# Best two-way split on tool identity

**Question.** A regression tree for wafer yield splits a node by the identity of the tool that processed each wafer. Prove that under squared error a best division of $k$ tools into two groups can be found among the $k-1$ cuts of the list sorted by mean yield. Characterise all best divisions, give a formula for scanning the cuts, and apply it to 30 deposition chambers of a 3D NAND line.

## Premises and notation

1. There are $k\ge 2$ tools. Tool $i$ processed $n_i\ge 1$ wafers with finite yields $y_{ij}$, $j=1,\dots,n_i$. Each wafer in the node belongs to one tool.
2. A split is an unordered pair $\{A,B\}$ of nonempty, disjoint sets of tools that together contain all $k$ tools. All wafers of a tool go to the same side.
3. Each side predicts one constant for its wafers. The cost $Q(A,B)$ of a split is the sum of squared prediction errors, minimised over the two constants. A best split has the smallest cost.

The mean yield of tool $i$ is $m_i=\frac1{n_i}\sum_j y_{ij}$. For a set $A$ of tools,

$$N_A=\sum_{i\in A}n_i,\qquad \mu_A=\frac1{N_A}\sum_{i\in A}n_i m_i .$$

The whole node has $N=\sum_i n_i$ wafers and mean $\bar m=\frac1N\sum_i n_i m_i$.

## Step 1: A lemma on weighted squares

Let $x_i$ be real numbers with weights $w_i>0$, total weight $w=\sum_i w_i$ and weighted mean $\bar x=\frac1w\sum_i w_i x_i$. For every real $c$,

$$\sum_i w_i(x_i-c)^2=\sum_i w_i(x_i-\bar x)^2+w(\bar x-c)^2. \tag{1}$$

*Proof.* Write $x_i-c=(x_i-\bar x)+(\bar x-c)$ and expand the square. The cross term is $2(\bar x-c)\sum_i w_i(x_i-\bar x)$, which vanishes by the definition of $\bar x$. $\square$

## Step 2: Reduction to tool means

Apply (1) to the wafers of tool $i$ with unit weights:

$$\sum_j (y_{ij}-c)^2=V_i+n_i(m_i-c)^2,\qquad V_i=\sum_j(y_{ij}-m_i)^2 .$$

With constants $c_A$ and $c_B$ on the two sides, the total squared error is therefore

$$\sum_i V_i+\sum_{i\in A}n_i(m_i-c_A)^2+\sum_{i\in B}n_i(m_i-c_B)^2 .$$

By (1), now applied to the tool means with weights $n_i$, the second sum is smallest at $c_A=\mu_A$ and the third at $c_B=\mu_B$. Hence

$$Q(A,B)=\sum_i V_i+D(A,B),$$

$$D(A,B)=\sum_{i\in A}n_i(m_i-\mu_A)^2+\sum_{i\in B}n_i(m_i-\mu_B)^2. \tag{2}$$

The sum $\sum_i V_i$ is the same for every split, so a split is best if and only if it minimises $D$.

## Step 3: The gain of a split

Let $T=\sum_i n_i(m_i-\bar m)^2$, which does not depend on the split. Applying (1) to each side with $c=\bar m$ gives

$$T=D(A,B)+N_A(\mu_A-\bar m)^2+N_B(\mu_B-\bar m)^2 .$$

Since $N\bar m=N_A\mu_A+N_B\mu_B$ and $N=N_A+N_B$,

$$\mu_A-\bar m=\frac{N_B}{N}(\mu_A-\mu_B),\qquad \mu_B-\bar m=-\frac{N_A}{N}(\mu_A-\mu_B).$$

Substitution gives the coefficient $(N_AN_B^2+N_BN_A^2)/N^2=N_AN_B/N$, so

$$T-D(A,B)=G(A,B),\qquad G(A,B)=\frac{N_AN_B}{N}(\mu_A-\mu_B)^2. \tag{3}$$

Minimising the cost is the same as maximising the gain $G$.

## Step 4: The ordering theorem

**Theorem.**

- (i) If the tool means are not all equal, every best split, labelled so that $\mu_A<\mu_B$, satisfies
$$A=\{i:m_i<t\},\qquad B=\{i:m_i>t\},\qquad t=\tfrac12(\mu_A+\mu_B),$$
and no tool has $m_i=t$.
- (ii) If all tool means are equal, every split is best.

*Proof of (ii).* If all $m_i$ are equal, then $\mu_A=\mu_B$ for every split. By (3) every gain is zero, so all costs agree.

*Proof of (i).* There are finitely many splits, so a best one exists.

**The two group means differ.** Put the tools with the smallest mean on one side and the remaining tools on the other. Both sides are nonempty and their means differ, so this split has $G>0$. A best split has at least this gain, hence $\mu_A\ne\mu_B$. Label its sides so that $\mu_A<\mu_B$.

**Reassign each tool to the nearer group mean.** For any tool,

$$(m_i-\mu_B)^2-(m_i-\mu_A)^2=2(\mu_B-\mu_A)(t-m_i). \tag{4}$$

Thus $\mu_A$ is nearer when $m_i<t$, $\mu_B$ is nearer when $m_i>t$, and the distances agree when $m_i=t$. Define

$$A'=\{i:m_i<t\},\qquad B'=\{i:m_i\ge t\}.$$

Both sets are nonempty: the smallest tool mean in $A$ is at most $\mu_A<t$, and the largest in $B$ is at least $\mu_B>t$. So $\{A',B'\}$ is a split.

**Compare the costs.** Replacing each squared distance in (2) by the smaller of the two available ones cannot increase the sum:

$$D(A,B)\ \ge\ \sum_{i\in A'}n_i(m_i-\mu_A)^2+\sum_{i\in B'}n_i(m_i-\mu_B)^2. \tag{5}$$

By (1), the right-hand side equals

$$D(A',B')+N_{A'}(\mu_{A'}-\mu_A)^2+N_{B'}(\mu_{B'}-\mu_B)^2\ \ge\ D(A',B'). \tag{6}$$

Since $\{A,B\}$ is best, $D(A,B)\le D(A',B')$. Equality must therefore hold in both (5) and (6).

**Use equality in (5).** The difference of the two sides of (5) is a sum of nonnegative terms, one for each tool. Each term must vanish. By (4), no tool with $m_i<t$ lies in $B$, and no tool with $m_i>t$ lies in $A$.

**Use equality in (6).** It gives $\mu_{A'}=\mu_A$. Let $C$ be the set of tools in $A$ with $m_i=t$, so that $A=A'\cup C$. If $C$ were nonempty, then

$$\mu_A-\mu_{A'}=\frac{N_C}{N_A}(t-\mu_{A'})>0,$$

because all means in $A'$ lie below $t$. This contradicts $\mu_{A'}=\mu_A$. So $C$ is empty and $A=A'$.

**Exclude ties at the threshold.** Repeat the comparison with $A''=\{i:m_i\le t\}$ and $B''=\{i:m_i>t\}$. Equation (4) allows this choice because the two distances agree at $m_i=t$. Equality now gives $\mu_{B''}=\mu_B$. If $B$ contained tools with $m_i=t$, adding them to $B''$ would lower its mean, a contradiction. So $B=B''$. Together, $A=\{i:m_i<t\}$ and $B=\{i:m_i>t\}$, which leaves no tool at $t$. $\square$

## Step 5: Counting the candidates

Sort the tools so that $m_{(1)}\le m_{(2)}\le\dots\le m_{(k)}$. Cut $r$ puts the first $r$ tools in $A$ and the others in $B$, with $r=1,\dots,k-1$.

In case (i), every best split is one of these cuts. In case (ii), every cut is best. Comparing the $k-1$ cuts therefore finds a best split in both cases.

Without the theorem, there are $2^k-2$ nonempty proper subsets $A$. Each unordered split is counted twice, once through each side, so there are $2^{k-1}-1$ splits.

In case (i), tools with equal means stay on the same side. If there are $L\ge2$ distinct mean values, the $L-1$ cuts between successive values suffice.

## Step 6: Scanning the cuts

For cut $r$ define the running sums

$$N_r=\sum_{i=1}^{r}n_{(i)},\qquad S_r=\sum_{i=1}^{r}n_{(i)}\bigl(m_{(i)}-\bar m\bigr).$$

Then $S_r=N_r(\mu_A-\bar m)$. Step 3 turns this into $S_r=N_r(N-N_r)(\mu_A-\mu_B)/N$. Solving for $\mu_A-\mu_B$ and inserting it in (3) gives

$$G_r=\frac{N\,S_r^2}{N_r\,(N-N_r)}. \tag{7}$$

## Numerical illustration: 30 deposition chambers

Consider a constructed data set for 30 deposition chambers in a 3D NAND line. Yield is expressed as a fraction, and each wafer is assigned to one chamber. The chamber means take six distinct values. Chambers at the same level have equal means and equal wafer counts. By Step 5, the five cuts between levels suffice; here $r$ counts levels, and $N_r$, $S_r$ and $G_r$ refer to the cut directly after level $r$.

| Level $r$ | Chambers | Wafers per chamber | Mean yield | $N_r$ | $S_r$ | $G_r$ |
|---|---|---|---|---|---|---|
| 1 | 1 | 20 | 0.84 | 20 | −1.77 | 0.160 |
| 2 | 3 | 25 | 0.90 | 95 | −3.89 | 0.183 |
| 3 | 4 | 20 | 0.91 | 175 | −5.35 | 0.215 |
| 4 | 9 | 25 | 0.93 | 400 | −4.97 | 0.135 |
| 5 | 8 | 30 | 0.94 | 640 | −2.17 | 0.0544 |
| 6 | 5 | 20 | 0.95 | 740 | – | – |

The node contains 740 wafers and has mean yield 0.9283. The largest gain is $G_3$, so the best split separates the 8 chambers of levels 1 to 3 from the 22 chambers of levels 4 to 6.

**Check of the threshold.** The group means are $\mu_A=$ 0.8977 and $\mu_B=$ 0.9378. Their midpoint is $t=$ 0.9178, which lies between the level means 0.91 and 0.93, as the theorem requires.

**Check by enumeration.** The six levels can be divided into two nonempty groups in 31 ways. Evaluating $D$ from (2) for all of them gives the minimum 0.1088. This equals $T-G_3$, with $T=$ 0.3234 and $G_3=$ 0.2146.

**Position of the cut.** The widest gap between neighbouring means lies after level 1, but the best cut lies after level 3. The gain depends on the wafer counts as well as on the difference of the group means.

The plot below shows the five gains as the wafer count of the single level 1 chamber varies, with all level means and the other wafer counts held fixed. At the 20 wafers of the data set $G_3$ is largest; above about 38 wafers $G_1$ overtakes it, and the best cut moves to the widest gap.

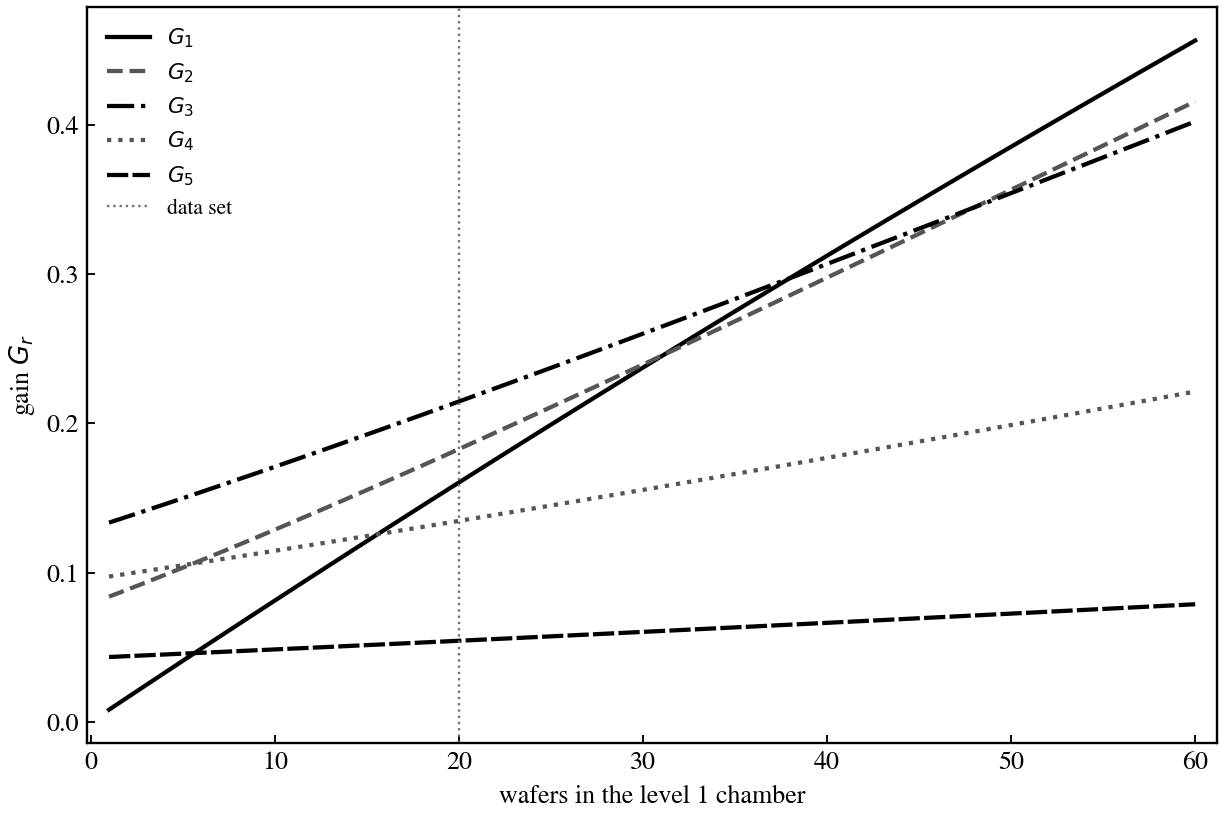

**Result.** The best split removes 66.4 % of the between-chamber sum of squares $T$. For 30 chambers, the theorem replaces 5.37 × 10⁸ possible splits by 29 cuts, and the equal means in this data set reduce these to five.